## Surface energy of rocksalt (100) from a single charge wave

### Premises and model

A rocksalt crystal with ions of charge $\pm q$ and nearest-neighbour distance $r_0$ is a stack of (100) planes with spacing $r_0$. Each plane is a neutral checkerboard with one ion per area $r_0^2$, and the next plane carries the opposite charges at the same lateral positions. The surface energy $\gamma$ is the work, without thermal motion or relaxation, of pulling two rigid half-crystals apart, divided by the area of the two new faces.

The smallest model keeps one charge wave per plane. Plane $p$ carries the charge density

$$\sigma_p(x,y)=(-1)^p\,\frac{4q}{r_0^2}\cos\frac{\pi x}{r_0}\cos\frac{\pi y}{r_0}.$$

Its amplitude is that of the longest wave in the Fourier series of a checkerboard of point ions. The lateral periods are held fixed. A column is a piece of the stack with cross-section $r_0^2$. In each column, one repulsive bond joins each pair of adjacent planes, with energy $b\,e^{-(d-r_0)/\rho}$ at plane spacing $d$. Energies are measured in

$$E_0=\frac{q^2}{4\pi\varepsilon_0 r_0}.$$

### Interaction of two planes

Outside a plane the potential obeys Laplace's equation, so the wave decays as $e^{-\kappa|z|}$ with

$$\kappa=\frac{\sqrt2\,\pi}{r_0}.$$

The jump $\sigma/\varepsilon_0$ of the normal field fixes the amplitude: $\phi=\sigma e^{-\kappa|z|}/(2\varepsilon_0\kappa)$. The lateral average of $\cos^2\cos^2$ is $1/4$. Two planes that are $p$ places apart in the stack, at distance $z$, therefore have the Coulomb energy per column

$$V_p(z)=(-1)^p\,r_0^2\,\frac{1}{4}\left(\frac{4q}{r_0^2}\right)^2\frac{e^{-\kappa z}}{2\varepsilon_0\kappa}=(-1)^p\,4\sqrt2\,E_0\,e^{-\kappa z}.$$

### Cleavage

Let the gap between the half-crystals be widened by $u$. Across the cut there are $p$ pairs of planes that are $p$ places apart. With $x=e^{-\kappa r_0}$ the layer sum is

$$\sum_{p=1}^{\infty}p(-1)^p x^p=-\frac{x}{(1+x)^2}=-\frac{S}{4},\qquad S=\frac{1}{\cosh^2(\pi/\sqrt2)}.$$

The interaction energy of the half-crystals per column is thus

$$W(u)=-\sqrt2\,E_0S\,e^{-\kappa u}+b\,e^{-u/\rho}.$$

The bulk spacing fixes $b$. The energy per column and layer that depends on the spacing is $e(d)=\sum_p V_p(pd)+b\,e^{-(d-r_0)/\rho}$. Its derivative at $d=r_0$ contains $\sum_p pV_p'(pr_0)$, the same sum as in $W'(0)$. Equilibrium at $r_0$ therefore means $W'(0)=0$: attraction and repulsion across the cut have the same magnitude

$$F_0=\sqrt2\,\kappa E_0S=\frac{2\pi E_0S}{r_0}=\frac{b}{\rho}.$$

Since $W(\infty)=0$, the work per column is $-W(0)=F_0/\kappa-F_0\rho$. Division by $2r_0^2$ gives

$$\boxed{\gamma_1=\frac{F_0}{2r_0^2}\left(\frac1\kappa-\rho\right)=\frac{q^2}{4\pi\varepsilon_0r_0^3}\left(\frac{S}{\sqrt2}-\pi S\,\frac{\rho}{r_0}\right)}$$

The two forces start equal and decay over the lengths $1/\kappa$ and $\rho$. The surface energy is positive when the repulsion has the shorter range, $\rho<1/\kappa$.

### Range of the repulsion from the stiffness

Stretching the stack along its normal at fixed lateral periods defines $C_{11}=e''(r_0)/r_0$. The Coulomb part needs

$$\sum_{p=1}^{\infty}p^2(-1)^px^p=-\frac{x(1-x)}{(1+x)^3}=-\frac S4\tanh\frac{\pi}{\sqrt2},$$

and the repulsion contributes $b/\rho^2=F_0/\rho$. Hence

$$C_{11}=\frac{F_0}{r_0}\left(\frac1\rho-\kappa\tanh\frac{\pi}{\sqrt2}\right),\qquad
\frac1\rho=\frac{C_{11}r_0}{F_0}+\kappa\tanh\frac{\pi}{\sqrt2}.$$

### Numbers for an MgO model

Take $q=2e$, an assumed distance $r_0$ = 2.1 Å, and $C_{11}$ = 306 GPa for MgO (compiled value, Råsander 2015). The steps give:

- decay length of the Coulomb force: $1/\kappa$ = 0.473 Å
- force per column: $F_0$ = 3.77 eV/Å
- range of the repulsion: $\rho$ = 0.320 Å, so $\rho/r_0$ = 0.152
- Coulomb part of the surface energy: 3.24 J/m²
- repulsive part: −2.19 J/m²
- surface energy: $\gamma_1$ = 1.05 J/m²

Here $\rho<1/\kappa$, so $\gamma_1$ is positive. These energies belong to the model, since they rest on the assumed $r_0$.

Why does cleavage cost work although the two forces across the cut balance at the start? The plot shows the magnitudes of the attraction $F_0e^{-\kappa u}$ and the repulsion $F_0e^{-u/\rho}$ per column against the widening $u$, with $r_0$ = 2.1 Å and $C_{11}$ = 306 GPa held fixed. The repulsion falls off faster, and the area between the curves, continued to large $u$, is the work per column $2r_0^2\gamma_1$.

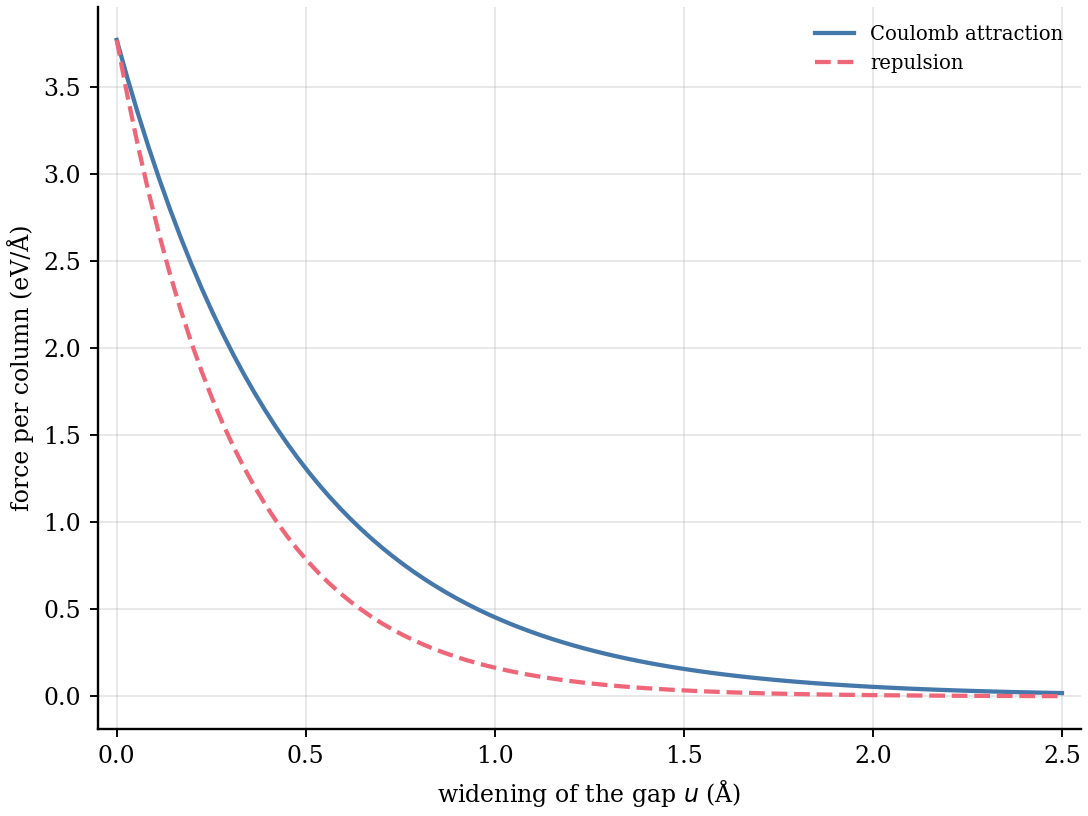

### Comparison with point ions

The charge density of a checkerboard of point ions is the sum of all waves

$$\frac{4q}{r_0^2}\cos\frac{a\pi x}{r_0}\cos\frac{b'\pi y}{r_0},\qquad a,b'=1,3,5,\dots$$

The product of two different waves averages to zero over the plane, so their energies add. With $s=\sqrt{a^2+b'^2}$, each wave decays at the rate $\pi s/r_0$. Repeating the layer sum for each wave gives

$$W(0)=-2E_0\sum_{a,b'}\frac{S_s}{s}+b,\qquad S_s=\frac{1}{\cosh^2(\pi s/2)}.$$

The force balance becomes $b/\rho=(2\pi E_0/r_0)\sum S_s$, and

$$\gamma_{(100)}=\frac{q^2}{4\pi\varepsilon_0r_0^3}\left(\sum_{a,b'}\frac{S_s}{s}-\pi\,\frac{\rho}{r_0}\sum_{a,b'}S_s\right).$$

The second sum is tied to the Madelung constant $\alpha$, defined by the bulk Coulomb energy $-\alpha E_0/2$ per ion. Under a uniform dilation this energy changes at the rate $\alpha E_0/(2r_0)$ per unit change of $r_0$. By cubic symmetry, this is three times the rate for a stretch along one axis, which is the Coulomb force $(2\pi E_0/r_0)\sum S_s$. Therefore

$$\alpha=12\pi\sum_{a,b'}S_s,\qquad \pi\sum_{a,b'}S_s=\frac{\alpha}{12},$$

with $\alpha$ = 1.7476. The same symmetry makes the force balance across the cut equivalent to equilibrium of the cubic crystal with respect to $r_0$.

Both versions have the form

$$\gamma=\frac{q^2}{4\pi\varepsilon_0r_0^3}\left(A-B\,\frac{\rho}{r_0}\right).$$

The last row of the table uses the same $r_0$ and $\rho$ in both columns.

| Quantity | One wave | All waves | One wave relative to all waves, % |
|---|---|---|---|
| $A$ | 0.03250 | 0.03262 | −0.38 |
| $B$ | 0.1444 | 0.1456 | −0.85 |
| $\gamma$ in J/m² | 1.049 | 1.043 | 0.62 |

For a repulsion $b(r_0/r)^n$ the bond energy at $r_0$ is again $b$, and the repulsive force is $nb/r_0$ in place of $b/\rho$. The force balance then gives the same surface energy with $\rho/r_0$ replaced by $1/n$:

$$\gamma_{(100)}=\frac{q^2}{4\pi\varepsilon_0r_0^3}\left(A-\frac{\alpha}{12\,n}\right).$$

The point-ion results hold for rigid, unrelaxed half-crystals with Coulomb forces between all ions and repulsion between nearest neighbours.